# Centre-of-mass separation and the reduced-mass Rydberg constant

## The problem and the result

A one-electron ion consists of an electron of mass $m$ and charge $-e$ at $\mathbf r_e$, and a nucleus of mass $M$ and charge $Ze$ at $\mathbf r_N$. Both are treated as non-relativistic point charges without spin, and no external field acts. With $C=Ze^2/(4\pi\varepsilon_0)$ the Hamiltonian is

$$H=\frac{\mathbf p_e^2}{2m}+\frac{\mathbf p_N^2}{2M}-\frac{C}{|\mathbf r_e-\mathbf r_N|}.$$

The result to be derived has two parts. First, $H$ splits into a free motion of the whole ion and an internal motion,

$$H=\frac{\mathbf P^2}{2(M+m)}+\frac{\mathbf p^2}{2\mu}-\frac{C}{r},\qquad \mu=\frac{mM}{m+M}.$$

Second, the bound levels of the internal motion are

$$E_n=-\frac{\mu C^2}{2\hbar^2n^2}=-\frac{Z^2hcR_M}{n^2},\qquad R_M=R_\infty\frac{\mu}{m}=\frac{R_\infty}{1+m/M},$$

where $n=1,2,\dots$ and $R_\infty=me^4/(8\varepsilon_0^2h^3c)$. Energies are counted from the separated, resting electron and nucleus. Bound levels are those with $E<0$ and a normalisable internal wave function.

**Predict.** If the nucleus were as light as the electron, by what factor would every $E_n$ differ from its value for $M\to\infty$?

**Answer.** For $M=m$ the reduced mass is $\mu=m/2$, so every level lies at half the depth.

Level energy $E_n$, in units of $Z^2hcR_\infty$, is plotted against the mass ratio $m/M$ for $n=1$, 2 and 3. From the limit $M\to\infty$ at the left edge to equal masses at the right edge, each level rises to half its initial depth.

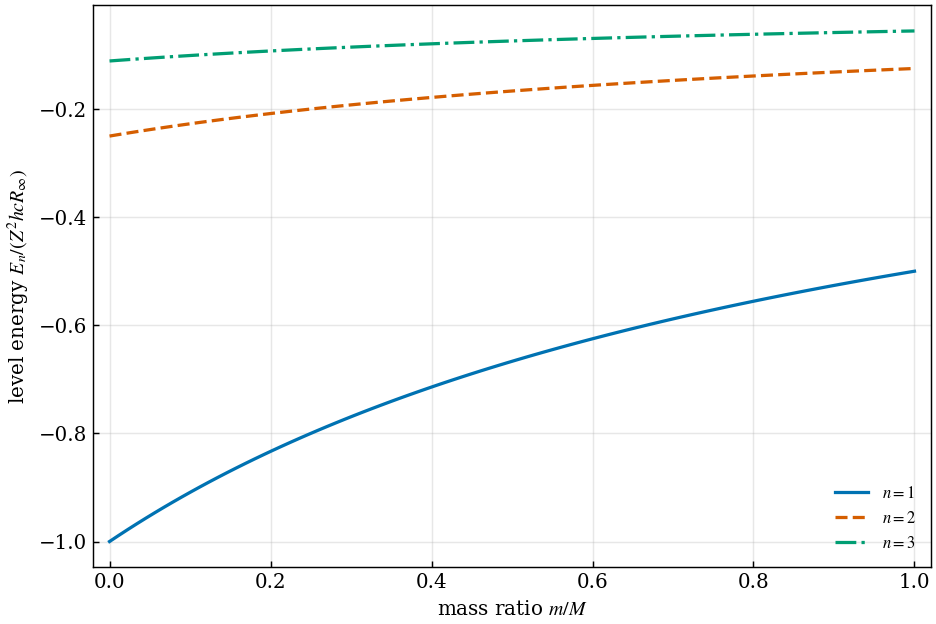

## Route 1: change of variables and a power series

### Step 1. Separate the wave equation

Introduce the centre of mass and the relative position,

$$\mathbf R=\frac{m\mathbf r_e+M\mathbf r_N}{m+M},\qquad \mathbf r=\mathbf r_e-\mathbf r_N .$$

The chain rule gives

$$\nabla_e=\frac{m}{m+M}\nabla_R+\nabla_r,\qquad \nabla_N=\frac{M}{m+M}\nabla_R-\nabla_r .$$

**Predict.** The kinetic energy contains $\nabla_e^2/m+\nabla_N^2/M$. What happens to the mixed terms $\nabla_R\cdot\nabla_r$?

**Answer.** The electron contributes $+2/(m+M)$ times $\nabla_R\cdot\nabla_r$ and the nucleus contributes $-2/(m+M)$ times the same operator. They cancel, and

$$\frac{\nabla_e^2}{m}+\frac{\nabla_N^2}{M}=\frac{\nabla_R^2}{m+M}+\left(\frac1m+\frac1M\right)\nabla_r^2 .$$

The last bracket is $1/\mu$. Multiplication by $-\hbar^2/2$ gives the split Hamiltonian. Since the potential depends on $r$ alone, the product $e^{i\mathbf K\cdot\mathbf R}\psi(\mathbf r)$ solves the wave equation with total energy $\hbar^2K^2/[2(m+M)]+E$, provided that

$$-\frac{\hbar^2}{2\mu}\nabla_r^2\psi-\frac Cr\psi=E\psi .$$

### Step 2. Reduce to a radial equation without parameters

Write $\psi=u(r)Y_{lm_l}(\theta,\phi)/r$. The Laplacian in spherical coordinates turns the equation into one for $u$. Measure length in $a=\hbar^2/(\mu C)$, with $\rho=r/a$, and set

$$E=-\kappa^2\frac{\hbar^2}{2\mu a^2},\qquad \kappa>0 .$$

Then

$$\frac{d^2u}{d\rho^2}=\left[\frac{l(l+1)}{\rho^2}-\frac2\rho+\kappa^2\right]u .$$

Near the origin the two possible behaviours are $\rho^{l+1}$ and $\rho^{-l}$. For $l\ge1$ the second is not normalisable. For $l=0$ it makes $\psi\propto1/r$, whose Laplacian contains a delta function that no other term of the equation cancels. Thus $u\propto\rho^{l+1}$ at the origin.

### Step 3. Insert a series

Put

$$u=e^{-\kappa\rho}\sum_{j=0}^{\infty}c_j\rho^{\,j+l+1},\qquad c_0\neq0 .$$

Removing the exponential leaves, for the sum $v$,

$$v''-2\kappa v'+\left[\frac2\rho-\frac{l(l+1)}{\rho^2}\right]v=0 .$$

Collecting the coefficient of $\rho^{\,j+l}$ gives

$$(j+1)(j+2l+2)\,c_{j+1}=2\left[\kappa(j+l+1)-1\right]c_j .$$

**Predict.** Can the series run on for ever and still give a normalisable $u$?

**Answer.** Write the ratio as

$$\frac{c_{j+1}}{c_j}=\frac{2\kappa}{j+1}\,\frac{j+l+1-1/\kappa}{j+2l+2}.$$

The second fraction tends to 1, so beyond some $j$ it exceeds $3/4$. From there on all coefficients have one sign, and their size is at least a positive constant times $(3\kappa/2)^j/j!$. The sum therefore grows at least as fast as $e^{3\kappa\rho/2}$, and $u$ at least as fast as $e^{\kappa\rho/2}$. Such a $u$ is not normalisable, so the series must stop.

### Step 4. Read off the levels

If the last non-zero coefficient has $j=n_r$, the recursion requires $\kappa(n_r+l+1)=1$. With $n=n_r+l+1$ this is $\kappa=1/n$. A terminating series times $e^{-\rho/n}$ is normalisable, so each integer $n\ge l+1$ occurs. Hence

$$E_n=-\frac{\hbar^2}{2\mu a^2n^2}=-\frac{\mu C^2}{2\hbar^2n^2}.$$

Inserting $C=Ze^2/(4\pi\varepsilon_0)$ and $\hbar=h/2\pi$ gives

$$\frac{\mu C^2}{2\hbar^2}=\frac{Z^2\mu e^4}{8\varepsilon_0^2h^2}=Z^2hcR_\infty\frac{\mu}{m},$$

which is the stated result.

## Route 2: conjugate operators and factorisation

### Step 1. Choose momenta by their commutators

Keep $\mathbf R$ and $\mathbf r$ as defined above, and define

$$\mathbf P=\mathbf p_e+\mathbf p_N,\qquad \mathbf p=\frac{M\mathbf p_e-m\mathbf p_N}{m+M}.$$

**Predict.** Which of the four commutators between a position $(\mathbf R,\mathbf r)$ and a momentum $(\mathbf P,\mathbf p)$ should vanish?

**Answer.** From $[r_{e,i},p_{e,j}]=[r_{N,i},p_{N,j}]=i\hbar\delta_{ij}$ it follows that

$$[r_i,p_j]=i\hbar\delta_{ij}\frac{M+m}{m+M}=i\hbar\delta_{ij},\qquad [R_i,P_j]=i\hbar\delta_{ij},$$

$$[r_i,P_j]=i\hbar\delta_{ij}(1-1)=0,\qquad [R_i,p_j]=i\hbar\delta_{ij}\frac{mM-Mm}{(m+M)^2}=0 .$$

The new variables are two independent conjugate pairs. Solving for the old momenta,

$$\mathbf p_e=\mathbf p+\frac{m}{m+M}\mathbf P,\qquad \mathbf p_N=-\mathbf p+\frac{M}{m+M}\mathbf P .$$

On squaring, the products $\mathbf p\cdot\mathbf P$ appear with $+1/(m+M)$ and $-1/(m+M)$ and cancel. The remainder is

$$\frac{\mathbf p_e^2}{2m}+\frac{\mathbf p_N^2}{2M}=\frac{\mathbf P^2}{2(m+M)}+\frac{\mathbf p^2}{2\mu}.$$

The internal part of $H$ contains $\mathbf r$ and $\mathbf p$ alone, so it commutes with $\mathbf P$ and its energy adds to that of the free motion.

### Step 2. Factorise the radial Hamiltonian

The linear change of variables keeps the commutation relations in their exponentiated (Weyl) form. By the Stone–von Neumann theorem $\mathbf p$ may then be represented by $-i\hbar\nabla_r$. For angular momentum $l$, the internal Hamiltonian acts on $u=r\times(\text{radial function})$ as

$$H_l=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+\frac{\hbar^2l(l+1)}{2\mu r^2}-\frac Cr .$$

Define the first-order operator

$$A_l=\frac{1}{\sqrt{2\mu}}\left[\hbar\frac{d}{dr}+W_l\right],\qquad W_l=-\frac{\hbar(l+1)}{r}+\frac{\mu C}{\hbar(l+1)} .$$

Its adjoint has $-\hbar\,d/dr$ in place of $\hbar\,d/dr$. Therefore

$$A_l^\dagger A_l=\frac{1}{2\mu}\left[-\hbar^2\frac{d^2}{dr^2}-\hbar W_l'+W_l^2\right],$$

and $A_lA_l^\dagger$ has $+\hbar W_l'$ instead.

**Predict.** Here $\hbar W_l'=\hbar^2(l+1)/r^2$. Which centrifugal terms do the two orders produce?

**Answer.** The square $W_l^2$ supplies $\hbar^2(l+1)^2/r^2$. Subtracting $\hbar^2(l+1)/r^2$ leaves $\hbar^2l(l+1)/r^2$, and adding it gives $\hbar^2(l+1)(l+2)/r^2$. With $b_l=\mu C^2/[2\hbar^2(l+1)^2]$,

$$A_l^\dagger A_l=H_l+b_l,\qquad A_lA_l^\dagger=H_{l+1}+b_l .$$

### Step 3. Check the boundary conditions

A regular eigenfunction starts as $u\propto r^{l+1}\{1-\mu Cr/[\hbar^2(l+1)]+\dots\}$. In $A_lu$ the powers $r^l$ and $r^{l+1}$ cancel, so $A_lu$ starts at $r^{l+2}$ or a higher power, as regularity for $l+1$ requires. In the other direction, $A_l^\dagger$ turns a start $r^{l+2}$ into $r^{l+1}$. For $E<0$ a normalisable eigenfunction decays exponentially at large $r$. The boundary terms in the integrations by parts therefore vanish, and $\langle u|A_l^\dagger A_l|u\rangle=\|A_lu\|^2$.

### Step 4. Climb until the chain stops

Let $H_lu=Eu$ with $E<0$ and $\|u\|=1$. Then

$$E+b_l=\|A_lu\|^2\ge0 .$$

If $A_lu\ne0$, the two factorisations give $H_{l+1}A_lu=A_lH_lu=EA_lu$. Thus $A_lu$ is an eigenfunction for $l+1$ with the same energy.

**Predict.** Can this climb in $l$ continue without end?

**Answer.** No. At each stage $E\ge-b_{l'}$ must hold for the current $l'$, while $-b_{l'}$ rises towards zero. A fixed negative $E$ would eventually violate the inequality. The chain must stop at some $l'=n-1\ge l$ with $A_{n-1}u=0$, and then

$$E=-b_{n-1}=-\frac{\mu C^2}{2\hbar^2n^2}.$$

The equation $A_{n-1}u=0$ has the normalisable solution $u\propto r^ne^{-\mu Cr/(n\hbar^2)}$, so each $n\ge1$ occurs. Going down with $A_l^\dagger$ from $l+1$ to $l$ multiplies the squared norm by $E_n+b_l$, which is positive for $l+1<n$. Hence level $n$ contains every $l$ from 0 to $n-1$. Substituting $C$ and the definition of $R_\infty$ gives $E_n=-Z^2hcR_\infty(\mu/m)/n^2$.

## What each route assumes

Both routes assume the Hamiltonian stated at the start: non-relativistic kinetic energies, point charges, a Coulomb attraction, no spin terms and no external field. Both use the rotational symmetry of the internal motion and regularity at $r=0$. Neither expands in $m/M$.

| | Route 1 | Route 2 |
|---|---|---|
| Separation rests on | the chain rule for wave functions of two positions | canonical commutators and the Stone–von Neumann theorem |
| Levels rest on | a power series about $r=0$ and its growth at large $r$ | factorisation, positive norms and vanishing boundary terms |
| Quantisation enters as | termination of the series | termination of the climb in $l$ |

## Lyman-alpha of the two lithium isotopes

Take ${}^6\mathrm{Li}^{2+}$ and ${}^7\mathrm{Li}^{2+}$, both with $Z=3$. The given atomic masses are 6.0151 amu and 7.0160 amu. Each nuclear mass is the atomic mass minus $3m$, with the mass equivalent of the electronic binding energy left out.

**Predict.** Which isotope emits the longer wavelength in the transition $n=2\to1$?

**Answer.** Equate the photon energy to the difference of internal levels, so that recoil is left out at this stage. All wavelengths are vacuum wavelengths. Then

$$\frac1{\lambda_M}=Z^2R_M\left(1-\frac14\right)=\frac{27}{4}R_M,$$

$$\lambda_M=\lambda_\infty\left(1+\frac mM\right),\qquad \lambda_\infty=\frac{4}{27R_\infty}.$$

The lighter nucleus has the smaller reduced mass, the shallower levels and the longer wavelength. The values for this Hamiltonian are:

| Ion | $M$ (amu) | $\mu/m$ | $R_M$ (nm⁻¹) | $\lambda_M$ (nm) |
|---|---|---|---|---|
| ${}^6\mathrm{Li}^{2+}$ | 6.0135 | 0.99990878 | 0.010972731 | 13.501484 |
| ${}^7\mathrm{Li}^{2+}$ | 7.0144 | 0.99992180 | 0.010972873 | 13.501308 |

Subtracting the two wavelengths gives, without expansion,

$$\lambda_6-\lambda_7=\lambda_\infty\,m\left(\frac1{M_6}-\frac1{M_7}\right).$$

The shift is 1.76 × 10⁻⁴ nm. Division by $\lambda_7$ gives

$$\frac{\lambda_6-\lambda_7}{\lambda_7}=\frac{m(1/M_6-1/M_7)}{1+m/M_7}\approx m\left(\frac1{M_6}-\frac1{M_7}\right),$$

where the last form is first order in the mass ratios. The full fraction is 1.30162 × 10⁻⁵ and the first-order form is 1.30172 × 10⁻⁵. Neither contains $Z$ or the quantum numbers, so within this model every line of the isotope pair has the same fractional shift.

## Exercise: add the recoil

An excited ion at rest emits the photon. How does the motion of its centre of mass change the isotope shift?

**Predict.** Does recoil lengthen or shorten the wavelength?

**Solution.** The photon carries momentum $h/\lambda$, so the ion acquires $P=h/\lambda$ in the opposite direction. Let $\lambda_M$ be the wavelength without recoil. With the split Hamiltonian, energy conservation reads

$$\frac{hc}{\lambda_M}=\frac{hc}{\lambda}+\frac{h^2}{2(M+m)\lambda^2}.$$

Part of the internal energy goes into the motion of the ion, so the wavelength lengthens. Multiplication by $\lambda\lambda_M/(hc)$ gives

$$\lambda=\lambda_M+\frac{h}{2(M+m)c}\,\frac{\lambda_M}{\lambda}.$$

To first order in the recoil, $\lambda_M/\lambda$ in the last term is 1, and the wavelength rises by $h/[2(M+m)c]$. The lighter ion has the larger rise, so recoil adds to the isotope shift the amount

$$\frac{h}{2c}\left(\frac1{M_6+m}-\frac1{M_7+m}\right).$$

This is 1.58 × 10⁻⁸ nm, or 8.98 × 10⁻⁵ times the reduced-mass shift.